Point-defect concentrations after fast Frenkel recombination

In a process simulator, self-interstitials and vacancies diffuse, join clusters and annihilate one another. When annihilation is fast, its rate equation can be replaced by a closed formula. This tutorial derives the formula, the time after which it may be used, a form that survives floating-point rounding, and the error that an implicit Euler step makes in its place.

1. Premises and notation

CI and CV are the number concentrations of free self-interstitials and free vacancies in one grid cell, each summed over its charge states. The solver uses operator splitting, and in the substep treated here one reaction acts:

I + V ⇌ lattice site.

Diffusion, surface exchange and cluster reactions belong to other substeps. The net recombination rate per volume follows mass action:

R = k (CI CV − P), with P = CI* CV*.  (1)

CI* and CV* are the equilibrium concentrations at the cell's temperature and Fermi level. The coefficient k > 0 and the product P > 0 are constant during the substep. The starting values CI0 and CV0 are not negative. "Fast" means that the substep length Δt is long enough for the reaction to finish to a stated tolerance; section 4 turns this into a condition.

2. The conserved difference

Each recombination event removes one interstitial and one vacancy, and each generation event creates one of each. Hence

dCI/dt = −R and dCV/dt = −R.  (2)

Subtracting the second equation from the first gives d(CI − CV)/dt = 0. The difference

d = CI − CV = CI0 − CV0  (3)

therefore keeps its starting value through the substep, whatever the size of k. It is positive in an interstitial-rich cell and negative in a vacancy-rich one.

3. The stationary pair

The reaction stops when R = 0, that is, when CI CV = P. Inserting CV = CI − d from (3) gives

CI² − d CI − P = 0.  (4)

Define

S = √(d² + 4P), A = (d + S)/2, B = (−d + S)/2.  (5)

The roots of (4) are CI = A and CI = −B. Because P > 0, S is larger than |d|, so A and B are both positive. The root CI = −B would be a negative concentration and is discarded. With CI = A, equation (3) gives CV = A − d = B. The stationary state is thus

CI = (d + √(d² + 4P))/2,
CV = (−d + √(d² + 4P))/2.  (6)

Three relations follow from (5) and are used below:

A − B = d, A + B = S, A B = (S² − d²)/4 = P.  (7)

Two special cases check the result. For d = 0, both concentrations equal √P. For d = CI* − CV*, the radicand is (CI* − CV*)² + 4 CI* CV* = (CI* + CV*)², so S = CI* + CV*, and (6) returns CI = CI* and CV = CV*.

4. Approach to the stationary pair

It remains to show that the reaction reaches (6) from every permitted start, and how soon. With CV = CI − d, the first equation of (2) becomes, after factoring the quadratic (4),

dCI/dt = −k (CI − A)(CI + B).  (8)

Introduce the variable

u = (CI − A)/(CI + B).  (9)

Its derivative with respect to CI is (A + B)/(CI + B)² = S/(CI + B)². The chain rule and (8) give

du/dt = −k S (CI − A)/(CI + B) = −k S u.

The nonlinear equation has become a linear one, with the solution

u(t) = u0 exp(−k S t), u0 = (CI0 − A)/(CI0 + B).  (10)

Solving (9) for CI gives CI = (A + B u)/(1 − u). Subtracting A and using A + B = S gives

CI − A = S u/(1 − u).  (11)

Since CI0 ≥ 0 and S > 0, u0 is less than 1. If u0 is positive, u falls towards zero; if u0 is negative, u rises towards zero. The denominator in (11) therefore never vanishes, and CI tends to A as t grows. By (3), CV − B equals CI − A, so CV tends to B. This proves (6) as the long-time limit for every non-negative start.

The rate constant of u is k S, but this does not yet give the time at which the scarcer species is accurate. Let CI start above A, and ask when its relative excess (CI − A)/A has fallen to a tolerance δ that is smaller than the initial excess. At that moment CI = A (1 + δ), and (9) gives u = δA/(S + δA). Equation (10) then yields

tδ = [1/(k S)] ln[u0 (S + δA)/(δA)].  (12)

The condition for using (6) for the interstitials is Δt ≥ tδ. In a vacancy-rich cell A is smaller than B. Because both species have the same absolute deviation, the vacancies then have the smaller relative deviation, and the interstitials set the waiting time. 

5. A form that resists rounding

In a vacancy-rich cell d is negative, and (6) obtains CI by subtracting |d| from S. Suppose that S carries a relative error ε. The computed value is then

(d + S(1 + ε))/2 = A + εS/2,

and its relative error is ε(S/A)/2. This amplification factor is large when A is much smaller than S.

The product relation in (7) removes the subtraction. First compute the abundant species, then divide:

CV = (|d| + S)/2, CI = P/CV, for d < 0.  (13)

For the same small error ε in S, the relative error of CV is ε(S/B)/2. Division reverses its sign, so to first order in ε the relative error of CI is −ε(S/B)/2. For d < 0, B lies between S/2 and S, so the magnitude of the factor lies between 1/2 and 1. The error is no longer amplified. For d > 0 the roles of CI and CV are exchanged.

Equation (13) also gives a simple estimate. Since CV = |d| + CI,

CI = P/(|d| + CI) < P/|d|.  (14)

The estimate P/|d| exceeds CI by the relative amount CI/|d|, which by (14) is less than P/d².

6. What an implicit Euler step returns

A solver may instead integrate (2) by backward Euler, evaluating R at the end of the step. Call the new interstitial concentration C1 and set w = 1/(k Δt), which has the unit of a concentration. Both species receive the same change, so the step conserves d. The interstitial equation is

C1 = CI0 − (1/w)[C1 (C1 − d) − P].

Multiplying by w and collecting terms gives

C1² + (w − d) C1 − (P + w CI0) = 0.  (15)

The constant term is negative, so there is one positive root:

C1 = [d − w + √((d − w)² + 4(P + w CI0))]/2.  (16)

This root also gives a non-negative vacancy concentration. In a vacancy-rich cell, C1 − d is positive because −d is positive. For d ≥ 0, the left side of (15) at C1 = d equals w(d − CI0) − P = −w CV0 − P, which is negative, so the positive root lies above d.

For w → 0, (16) tends to A. To find the leading error, differentiate (15) with respect to w and set w = 0, where C1 = A:

[A + (A − d)] dC1/dw + A − CI0 = 0.

Since A − d = B and A + B = S, the slope is (CI0 − A)/S. Hence, to first order in w,

C1 − A ≈ (CI0 − A)/(k S Δt).  (17)

The continuous reaction loses its deviation exponentially in k S Δt, while one backward Euler step reduces it in inverse proportion to k S Δt. The step is stable and positive, yet the scarce species can remain far above its stationary value. Replacing the reaction step by (13) removes this error.

7. Returning the result to transport

The formula also reduces the number of unknowns in the diffusion problem. Take one dimension, Fickian diffusion with coefficients DI and DV, a spatially uniform and constant P, and recombination fast enough to maintain CI CV = P at every point. Then

∂CI/∂t = ∂/∂x(DI ∂CI/∂x) − R,
∂CV/∂t = ∂/∂x(DV ∂CV/∂x) − R.

Subtraction cancels R, whatever value it needs to maintain the constraint:

∂d/∂t = ∂/∂x(DI ∂CI/∂x − DV ∂CV/∂x).  (18)

Differentiating (6) at fixed P, with dS/dd = d/S, gives

∂CI/∂d = (1 + d/S)/2 = CI/S,
∂CV/∂d = (−1 + d/S)/2 = −CV/S.  (19)

The chain rule turns (18) into a single diffusion equation for d:

∂d/∂t = ∂/∂x(D ∂d/∂x), D = (DI CI + DV CV)/(CI + CV).  (20)

The stiff coefficient k has disappeared. Diffusion changes d from cell to cell, and (13) then recovers the two concentrations. 

8. Illustration: a vacancy-rich cell in implanted silicon

Consider a grid cell in the vacancy-rich near-surface region of MeV-implanted silicon at 900 °C. The exercise prescribes these free-defect concentrations at the start of the reaction substep:

CI0 = 4 × 10¹⁷ cm⁻³
CV0 = 5 × 10¹⁷ cm⁻³

The substep length is Δt = 10 ms. The model takes the following assumed parameters at this temperature:

CI* = 10¹⁰ cm⁻³
CV* = 10¹² cm⁻³
k = 10⁻¹³ cm³/s

The results below therefore belong to this model cell.

Step 1: the invariants. The difference is d = −1.00 × 10¹⁷ cm⁻³, and the equilibrium product is P = 1.00 × 10²² cm⁻⁶.

Step 2: the concentrations. Equation (13) gives

CV = 1.00 × 10¹⁷ cm⁻³
CI = 100000 cm⁻³

Recombination has removed 4.00 × 10¹⁷ pairs per cm³. Relative to equilibrium, CV/CV* = 1.00 × 10⁵ and CI/CI* = 1.00 × 10⁻⁵. The two ratios are reciprocals because CI CV = CI* CV*.

Step 3: the time condition. The relaxation time of u is 1/(k S) = 0.100 ms. For a tolerance δ of 1 %, equation (12) gives tδ = 3.20 ms. This is shorter than Δt, so the stationary formula meets the tolerance. At the end of the substep, (11) leaves a relative interstitial excess of 2.98 × 10⁻³².

Step 4: the rounding error. Rounding S to the nearest double-precision number can change it by a fraction of up to 1.11 × 10⁻¹⁶. In the subtractive form (6), the amplification factor (S/A)/2 is 5.00 × 10¹¹, so an error of that size in S becomes a relative error of 5.55 × 10⁻⁵ in CI. In (13), the corresponding factor (S/B)/2 is 0.500.

Step 5: the implicit step. Here k S Δt = 100. One backward Euler step of length Δt gives, by (16), C1 = 3.82 × 10¹⁵ cm⁻³. This is 3.82 × 10¹⁰ times the stationary interstitial concentration. For this cell, the substep should therefore return the pair from (13): CI = 100000 cm⁻³ and CV = 1.00 × 10¹⁷ cm⁻³.

The exact reaction, from (11), is compared with one backward Euler step, from (16), as the substep length Δt varies, with CI0 = 4 × 10¹⁷ cm⁻³, CV0 = 5 × 10¹⁷ cm⁻³, P = 1.00 × 10²² cm⁻⁶ and k = 10⁻¹³ cm³/s held fixed. The exact concentration falls exponentially and is within 1 % of the stationary value A from tδ = 3.20 ms onwards. The Euler result falls only slowly and is still far above A at Δt = 10 ms.

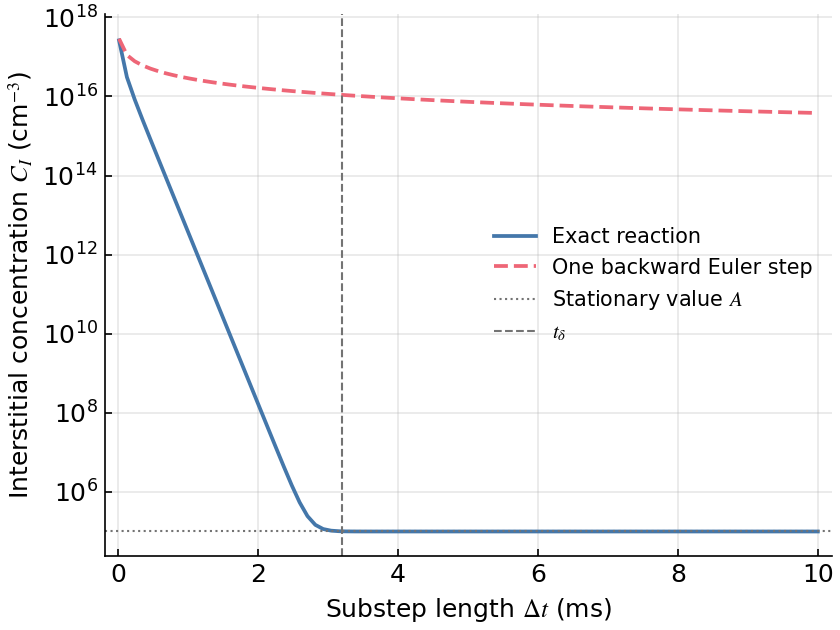

